# Single electrons in the logarithmic decay of a floating-gate weight

**Problem.** A floating gate of constant capacitance $C$ stores an analogue weight proportional to $V=Q/C$, where $Q$ is the magnitude of the stored electron charge. It discharges through the current $I(V)=I_0e^{V/V_0}$, with positive constants $I_0$ and $V_0$. This law holds at every voltage reached, and no charge returns to the gate.

Derive the decay and locate the assumption that charge is continuous. Drop that assumption, find the first correction for one cell and for a pair, and evaluate it for four stored weights.

## (a) The continuous solution and its assumption

Charge balance gives

$$C\frac{dV}{dt}=-I_0e^{V/V_0}. \tag{1}$$

With the initial current $I_{\rm in}=I_0e^{V(0)/V_0}$, define

$$t^*=\frac{CV_0}{I_{\rm in}},\qquad \tau=\frac{t}{t^*},\qquad y=e^{[V(0)-V]/V_0}.$$

Equation (1) becomes $dy/d\tau=1$ with $y(0)=1$. Hence $y=1+\tau$, and the continuous solution is

$$V_c(t)=V(0)-V_0\ln\left(1+\frac{t}{t^*}\right)=V_0\ln\frac{CV_0}{I_0(t+t^*)}. \tag{2}$$

In the second form the starting voltage appears through the time offset $t^*$ alone. Take two cells with the same $C$, $I_0$ and $V_0$, one started higher (H) and one lower (L). Their values of $t^*$ satisfy $t_H<t_L$, and their gap is

$$\Delta_c=V_0\ln\frac{t+t_L}{t+t_H}\simeq V_0\frac{t_L-t_H}{t}\qquad(t\gg t_L). \tag{3}$$

The gap shrinks as $1/t$ but is positive at every finite time, so a noiseless reading would still identify the cell that started higher.

**Continuity enters in (1)**, which gives $V$ one definite, smoothly changing value. If electrons leave at random instants, $V$ is a random variable. The balance for the ensemble mean is then $C\,d\langle V\rangle/dt=-\langle I(V)\rangle$, and (1) amounts to replacing $\langle I(V)\rangle$ by $I(\langle V\rangle)$. The exponential is convex, so $\langle I(V)\rangle\ge I(\langle V\rangle)$. The correction to the mean voltage therefore cannot be positive.

## (b) Discharge by single electrons

Let the cell start at a definite $V(0)$. Each departing electron lowers $V$ by $q/C$, where $q$ is the elementary charge. The escape probability per unit time is $I(V)/q$, evaluated at the voltage before the jump and independent of earlier events. Define

$$\varepsilon=\frac{q}{CV_0},\qquad b=\frac{e^{\varepsilon}-1}{\varepsilon}=1+\frac{\varepsilon}{2}+O(\varepsilon^2). \tag{4}$$

A jump multiplies $y$ by $e^\varepsilon$, that is, it adds $\varepsilon by$. The jump rate per unit $\tau$ is $t^*I/q=1/(\varepsilon y)$. The mean of a function $f(y)$ changes at the jump rate times the change per jump:

$$\frac{d\langle f\rangle}{d\tau}=\left\langle\frac{f(y+\varepsilon by)-f(y)}{\varepsilon y}\right\rangle. \tag{5}$$

For $f=y$ the right side is the constant $b$, so

$$\langle y\rangle=1+b\tau. \tag{6}$$

Now put $\delta=y-\langle y\rangle$ and $\mu_m=\langle\delta^m\rangle$, and expand $(\delta+\varepsilon by)^m$ by the binomial theorem. The term linear in the jump cancels against the motion of $\langle y\rangle$, leaving

$$\frac{d\mu_m}{d\tau}=\sum_{j=2}^{m}\binom{m}{j}\varepsilon^{j-1}b^j\left\langle\delta^{m-j}y^{j-1}\right\rangle,\qquad \mu_m(0)=0. \tag{7}$$

For $m=2$ the right side is $\varepsilon b^2\langle y\rangle$, which integrates to

$$\mu_2=\varepsilon b^2\left(\tau+\frac{b\tau^2}{2}\right). \tag{8}$$

Every term of (7) carries at least one factor $\varepsilon$, so all central moments are at most of order $\varepsilon$. For $m\ge3$, the terms with $j\ge3$ carry $\varepsilon^2$ or a higher power. The term with $j=2$ contains $\varepsilon(\mu_{m-1}+\langle y\rangle\mu_{m-2})$, which is also $O(\varepsilon^2)$, since $\mu_1=0$. Thus the variance is the one central moment needed at first order.

By induction in (7), $\mu_m$ is a polynomial in $\tau$ of degree at most $m$. The ratios $\mu_m/\langle y\rangle^m$ therefore stay bounded at late times.

## (c) The first correction

Take $\varepsilon\ll1$ and expand $V=V(0)-V_0\ln y$ about $\langle y\rangle$. With (4), (6) and (8),

$$\begin{aligned}\langle\ln y\rangle&=\ln\langle y\rangle-\frac{\mu_2}{2\langle y\rangle^2}+O(\varepsilon^2)\\&=\ln(1+\tau)+\frac{\varepsilon\tau}{2(1+\tau)}-\frac{\varepsilon(2\tau+\tau^2)}{4(1+\tau)^2}+O(\varepsilon^2).\end{aligned}$$

The two terms in $\varepsilon$ combine to $\varepsilon\tau^2/[4(1+\tau)^2]$. To first order,

$$\boxed{\langle V\rangle=V_c(t)-\frac{q}{4C}\left(\frac{t}{t+t^*}\right)^2.} \tag{9}$$

The sign agrees with (a). The shift approaches a quarter of the voltage step of one electron.

To the same order the variance of $V$ is $V_0^2\mu_2/\langle y\rangle^2$, or

$$\boxed{\sigma^2=\frac{qV_0}{2C}\left[1-\left(\frac{t^*}{t+t^*}\right)^2\right].} \tag{10}$$

For $t\ll t^*$ this reduces to $(q/C)^2I_{\rm in}t/q$, the variance of a Poisson count of voltage steps. For $t\gg t^*$ the scatter saturates at

$$\sigma_\infty=\sqrt{\frac{qV_0}{2C}}=V_0\sqrt{\frac{\varepsilon}{2}},$$

whatever the starting voltage. The scatter is of order $\sqrt\varepsilon$, whereas the mean shift is of order $\varepsilon$. At late times the magnitude of the shift is $\sqrt{\varepsilon/8}$ times the scatter.

## (d) Two cells and the loss of memory

For $t\gg t^*$, the squared factor in (9) is $1-2t^*/t$ to first order in $t^*/t$. Subtracting the two means gives

$$\Delta=\langle V_H\rangle-\langle V_L\rangle\simeq V_0\left(1-\frac{\varepsilon}{2}\right)\frac{t_L-t_H}{t}. \tag{11}$$

The $1/t$ law survives, with its coefficient reduced by the fraction $\varepsilon/2$.

As a check, let the starting voltages differ by $N$ electrons, so that $t_L=t_He^{N\varepsilon}$. The mean time for H to descend to the starting voltage of L is the sum of the mean waiting times:

$$\sum_{n=0}^{N-1}\varepsilon t_He^{n\varepsilon}=\frac{t_L-t_H}{b}.$$

Multiplying this delay by the late-time rate of fall $V_0/t$, and using $1/b\simeq1-\varepsilon/2$, reproduces (11).

If the cells leak independently, their voltage difference has the standard deviation $s=\sqrt{\sigma_H^2+\sigma_L^2}$, which tends to $V_0\sqrt\varepsilon$. Define the memory time $t_m$ by $\Delta=s$. To leading order in $\sqrt\varepsilon$,

$$\boxed{t_m\simeq\frac{t_L-t_H}{\sqrt\varepsilon}=(t_L-t_H)\sqrt{\frac{CV_0}{q}},} \tag{12}$$

provided $t_m\gg t_L$. Beyond this time the gap left by programming is smaller than the random part of the difference. At fixed $I_0$, $V_0$ and starting voltages, $t_H$ and $t_L$ are proportional to $C$, so $t_m\propto C^{3/2}$.

## (e) Size for four stored weights

Take a model cell with the assumed parameters $C=$ 1 fF, $V_0=$ 0.25 V and $I_0=$ 10⁻²⁸ A. All values below belong to this model.

One electron changes the voltage by 0.160 mV, and $\varepsilon=$ 6.41 × 10⁻⁴. The limiting mean shift has the magnitude 0.0401 mV, and the limiting scatter is $\sigma_\infty=$ 4.48 mV.

Four cells are programmed to equally spaced voltages and read at $t=$ 3 × 10⁸ s. Equations (2), (9) and (10) give:

| Cell | $V(0)$ (V) | $t^*$ (s) | $V_c$ (V) | $\langle V\rangle-V_c$ (mV) | $\sigma$ (mV) |
|---|---|---|---|---|---|
| 1 | 4.0 | 2.81 × 10⁵ | 2.2568 | −0.0400 | 4.48 |
| 2 | 3.5 | 2.08 × 10⁶ | 2.2553 | −0.0395 | 4.48 |
| 3 | 3.0 | 1.54 × 10⁷ | 2.2445 | −0.0362 | 4.47 |
| 4 | 2.5 | 1.13 × 10⁸ | 2.1768 | −0.0211 | 4.30 |

For neighbouring weights, with $\Delta$ from (9), $s$ from (10) and $t_m$ from (12):

| Pair | $\Delta$ (mV) | $\Delta/\Delta_c-1$ (%) | $s$ (mV) | $t_m$ (s) |
|---|---|---|---|---|
| 1, 2 | 1.49 | −0.032 | 6.33 | 7.10 × 10⁷ |
| 2, 3 | 10.8 | −0.030 | 6.33 | 5.25 × 10⁸ |
| 3, 4 | 67.7 | −0.022 | 6.20 | 3.88 × 10⁹ |

Equal spacing gives every pair the same ratio $t_m/t_L=$ 34.2, which meets the condition on (12). Solving $\Delta=s$ with the full expressions (9) and (10) shortens each memory time by 1.7 %.

**Result.** Discrete charge moves each mean voltage by less than a quarter of an electron step and lowers the coefficient of the $1/t$ convergence by 0.032 %. It also adds a scatter that tends to 112 times the limiting mean shift, and this scatter makes the memory time finite. At the reading time, the gaps between cells 2 and 3 and between cells 3 and 4 still exceed their scatter. Cells 1 and 2, programmed 0.50 V apart, have a mean gap of 0.24 times their scatter and have passed their memory time.

The mean gap $\Delta$ of each neighbouring pair, from (9), is plotted against time for the model cell with $C=$ 1 fF, $V_0=$ 0.25 V and $I_0=$ 10⁻²⁸ A. Each gap starts at 500 mV, turns into a $1/t$ decay beyond $t_L$, and meets the limiting scatter of a pair, $V_0\sqrt\varepsilon=$ 6.33 mV, at its memory time. Only the curve for cells 1 and 2 crosses this level before the reading time.

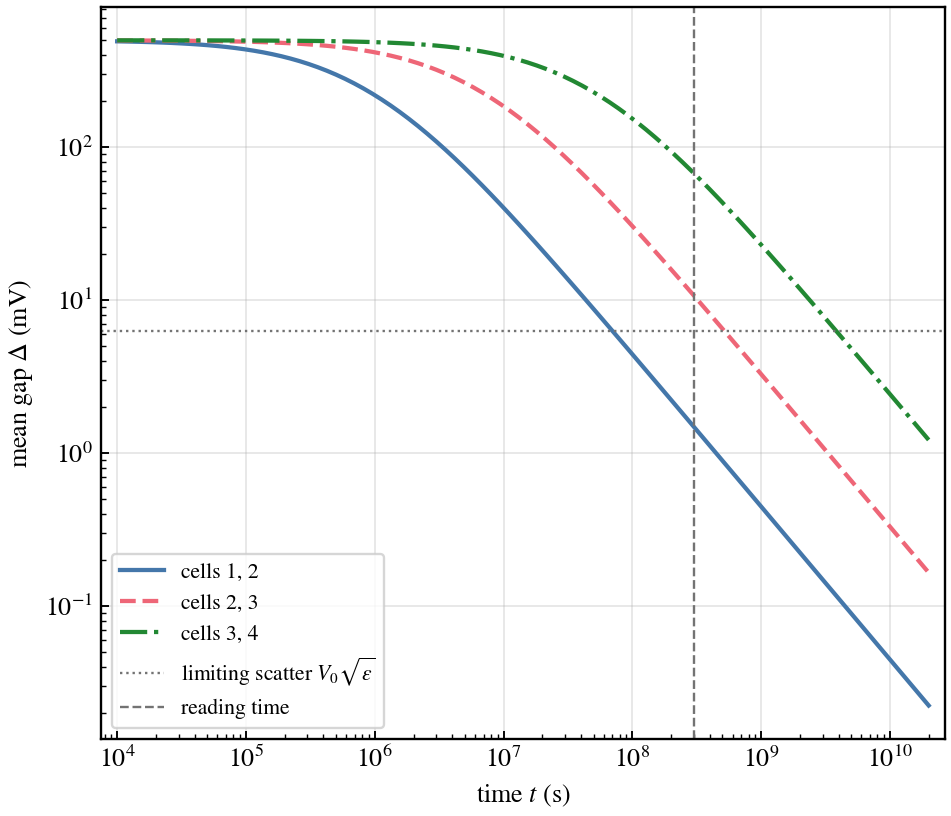

